# Surface temperature of a film on a substrate under modulated heating: where does the reflection factor come from?

**Question**

I want to model an Au transducer on sapphire whose surface absorbs a sinusoidally modulated heat flux. For a film of thickness $d$ in perfect thermal contact with a thick substrate, I have been given

$$
T(0)=\frac{q}{k_1s_1}\,\frac{1+R\,e^{-2s_1d}}{1-R\,e^{-2s_1d}},\qquad s_1=\sqrt{\frac{i\omega}{D_1}},\qquad R=\frac{e_1-e_2}{e_1+e_2},
$$

where $e$ is the thermal effusivity. How does this follow from the heat equation? Why does $R$ contain effusivities rather than conductivities? And does the film raise or lower the surface temperature compared with the bare substrate?

---

**Answer**

The formula follows from one decaying and one growing exponential in the film, one decaying exponential in the substrate, and three boundary conditions. Effusivities appear because the ratio of flux to temperature in a thermal wave is $e\sqrt{i\omega}$.

## Premises and conventions

The film (medium 1) fills $0<z<d$ and the substrate (medium 2) fills $z>d$. I assume:

1. Heat flows along $z$ alone and obeys Fourier's law, $J=-k\,\partial T/\partial z$.
2. In each medium the conductivity $k$ and the heat capacity per volume $C$ are positive constants.
3. All the heat enters at $z=0$. There is no source inside either medium and no other loss at the surface.
4. Contact is perfect: temperature and flux are both continuous at $z=d$.
5. The temperature oscillation vanishes as $z\to\infty$.

The incoming flux is $\mathrm{Re}(q\,e^{i\omega t})$ with $\omega>0$, and the periodic temperature change is $\mathrm{Re}(T(z)\,e^{i\omega t})$. With this sign convention and $q>0$, a negative phase of $T$ means that temperature lags flux.

Define the diffusivity and effusivity of medium $j$ by

$$
D_j=\frac{k_j}{C_j},\qquad e_j=\sqrt{k_jC_j}=\frac{k_j}{\sqrt{D_j}} .
$$

## Step 1: waves in each medium

Energy conservation reads $C\,\partial T/\partial t=-\partial J/\partial z$. Inserting Fourier's law and the time factor $e^{i\omega t}$ gives

$$
\frac{d^2T}{dz^2}=s_j^2\,T,\qquad s_j=\sqrt{\frac{i\omega}{D_j}}=(1+i)\sqrt{\frac{\omega}{2D_j}} .
$$

The root with positive real part is chosen. The general solution in the film is

$$
T_1(z)=A\,e^{-s_1z}+B\,e^{s_1z}.
$$

In the substrate, premise 5 removes the growing exponential:

$$
T_2(z)=G\,e^{-s_2(z-d)} .
$$

## Step 2: why effusivity enters

For the wave $e^{-s_jz}$, Fourier's law gives $J=k_js_jT$. For the wave $e^{s_jz}$ it gives $J=-k_js_jT$. The factor is

$$
k_js_j=\frac{k_j}{\sqrt{D_j}}\sqrt{i\omega}=e_j\sqrt{i\omega}.
$$

The common factor $\sqrt{i\omega}$ cancels when the two media are compared, which leaves the effusivities.

## Step 3: the interface

Continuity of temperature and flux at $z=d$ requires

$$
A e^{-s_1d}+B e^{s_1d}=G,
$$

$$
e_1\left(A e^{-s_1d}-B e^{s_1d}\right)=e_2\,G .
$$

Substitute the first equation into the second and collect terms:

$$
(e_1-e_2)\,A e^{-s_1d}=(e_1+e_2)\,B e^{s_1d}.
$$

Hence

$$
B=R\,A\,e^{-2s_1d},\qquad R=\frac{e_1-e_2}{e_1+e_2}.
$$

So $R$ is the ratio of the returning to the arriving temperature wave, both taken at the interface. The corresponding flux ratio is $-R$, because the returning wave carries flux of opposite sign.

## Step 4: the heated surface

At $z=0$ the flux into the film equals $q$:

$$
k_1s_1(A-B)=q
\quad\Longrightarrow\quad
A=\frac{q}{k_1s_1}\,\frac{1}{1-R\,e^{-2s_1d}} .
$$

The division is allowed: positive effusivities give $|R|<1$, and $\mathrm{Re}\,s_1>0$ gives $|e^{-2s_1d}|<1$, so the denominator cannot vanish. The film temperature is therefore

$$
T_1(z)=\frac{q}{k_1s_1}\,
\frac{e^{-s_1z}+R\,e^{-s_1(2d-z)}}{1-R\,e^{-2s_1d}} .
$$

Setting $z=0$ gives the result:

$$
\boxed{\,T(0)=\frac{q}{k_1s_1}\,\frac{1+R\,e^{-2s_1d}}{1-R\,e^{-2s_1d}}\,}
$$

## Reading it as a sum of echoes

Since $|R\,e^{-2s_1d}|<1$, the geometric series converges and

$$
T(0)=\frac{q}{k_1s_1}\left[1+2\sum_{n=1}^{\infty}R^n e^{-2ns_1d}\right].
$$

The term with index $n$ has made $n$ round trips through the film. Each round trip contributes one interface factor $R$ and one propagation factor $e^{-2s_1d}$. The factor 2 arises because a wave returning to the surface is accompanied by an equal outgoing wave: their fluxes cancel there, while their temperatures add.

## Does the film raise or lower the temperature?

Three limits answer this.

**Thick film.** As $d\to\infty$ the exponential vanishes and $T(0)\to q/(e_1\sqrt{i\omega})$, the response of a half-space made of film material.

**Equal effusivities.** If $e_1=e_2$, then $R=0$ and $T(0)$ does not depend on $d$, even if the two conductivities differ.

**Thin film.** At $d=0$ the fraction equals $(1+R)/(1-R)=e_1/e_2$, so $T(0)=q/(e_2\sqrt{i\omega})$, the response of the bare substrate. For the next order, write $x=s_1d$ and

$$
F(x)=\frac{1+R\,e^{-2x}}{1-R\,e^{-2x}},\qquad
F'(0)=-\frac{4R}{(1-R)^2}=1-\frac{e_1^2}{e_2^2}.
$$

The last equality uses $4R=4(e_1^2-e_2^2)/(e_1+e_2)^2$ and $1-R=2e_2/(e_1+e_2)$. Multiplying $F'(0)\,s_1d$ by $q/(k_1s_1)$ and using $e_j^2=k_jC_j$ gives

$$
T(0)=\frac{q}{e_2\sqrt{i\omega}}
+q\,d\left(\frac{1}{k_1}-\frac{C_1}{k_2C_2}\right)+O(d^2).
$$

The term $d/k_1$ is the thermal resistance of the film and raises the temperature. The term with $C_1$ comes from heat stored in the film and lowers it.

For $q>0$, the bare-substrate term has phase $-\pi/4$, and the first-order correction is real. If $e_1>e_2$, the correction is negative: it reduces the positive real part and leaves the negative imaginary part unchanged. To first order in $d$, the film then lowers the amplitude and increases the lag. If $e_1<e_2$, both changes reverse.

## Numerical illustration: a model of Au on sapphire

Take a film of thickness 100 nm, a modulation frequency $f=\omega/2\pi$ of 10 MHz and an absorbed flux amplitude of 10 W/mm².

- **Film:** a model metal layer stands in for the Au transducer, with assumed $k_1$ = 300 W/(m K) and assumed $C_1$ = 2.5 J/(cm³ K).
- **Substrate:** $k_2$ = 30 W/(m K), the compiled lattice thermal conductivity of corundum at 300 K (Toher 2017), used here as a scalar conductivity. The heat capacity is an assumed $C_2$ = 3 J/(cm³ K).

The calculation then runs as follows.

1. The effusivity ratio is $e_1/e_2=\sqrt{k_1C_1/(k_2C_2)}$ = 2.89, so $R$ = 0.485.
2. The thermal diffusion length in the film is $\mu_1=\sqrt{2D_1/\omega}$ = 1.95 µm, and $s_1d=(1+i)\,d/\mu_1$ with $d/\mu_1$ = 0.0512.
3. The prefactor has magnitude $q/(k_1|s_1|)=q\mu_1/(\sqrt2\,k_1)$ = 46.1 mK.
4. The fraction $F(s_1d)$ has magnitude 2.54 and phase −6.32 degrees.

Multiplying the magnitudes gives a surface temperature amplitude of **117 mK**. Adding the prefactor's phase $-\pi/4$ gives a lag of **51.3 degrees** behind the flux.

The bare substrate under the same flux would give 133 mK and a lag of 45 degrees. In this model the film therefore lowers the surface amplitude and increases the lag, the directions found above for $e_1>e_2$. These temperatures and phases belong to the model, since they rest on the assumed film properties and substrate heat capacity.

The plot below shows the surface temperature amplitude of this model against the film thickness $d$, with the frequency held at 10 MHz, the absorbed flux amplitude at 10 W/mm² and the material values as above. The amplitude falls from the bare-substrate value as the film thickens, dips slightly below the value for a half-space of film material, and then settles at that value.

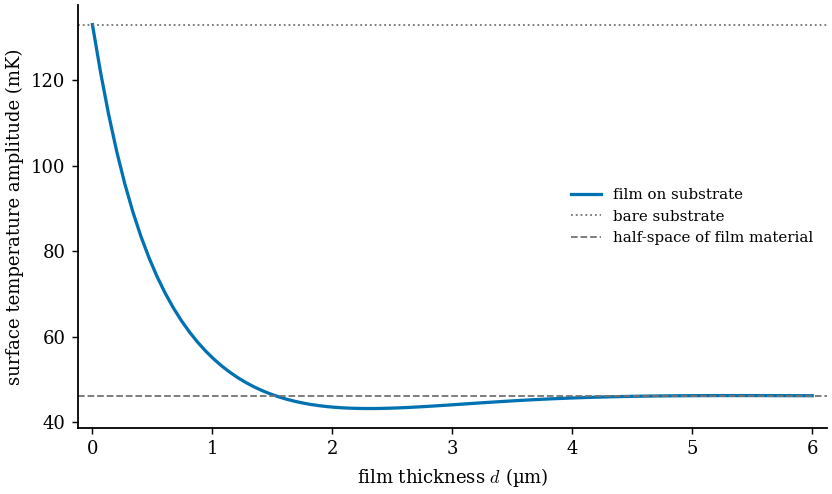

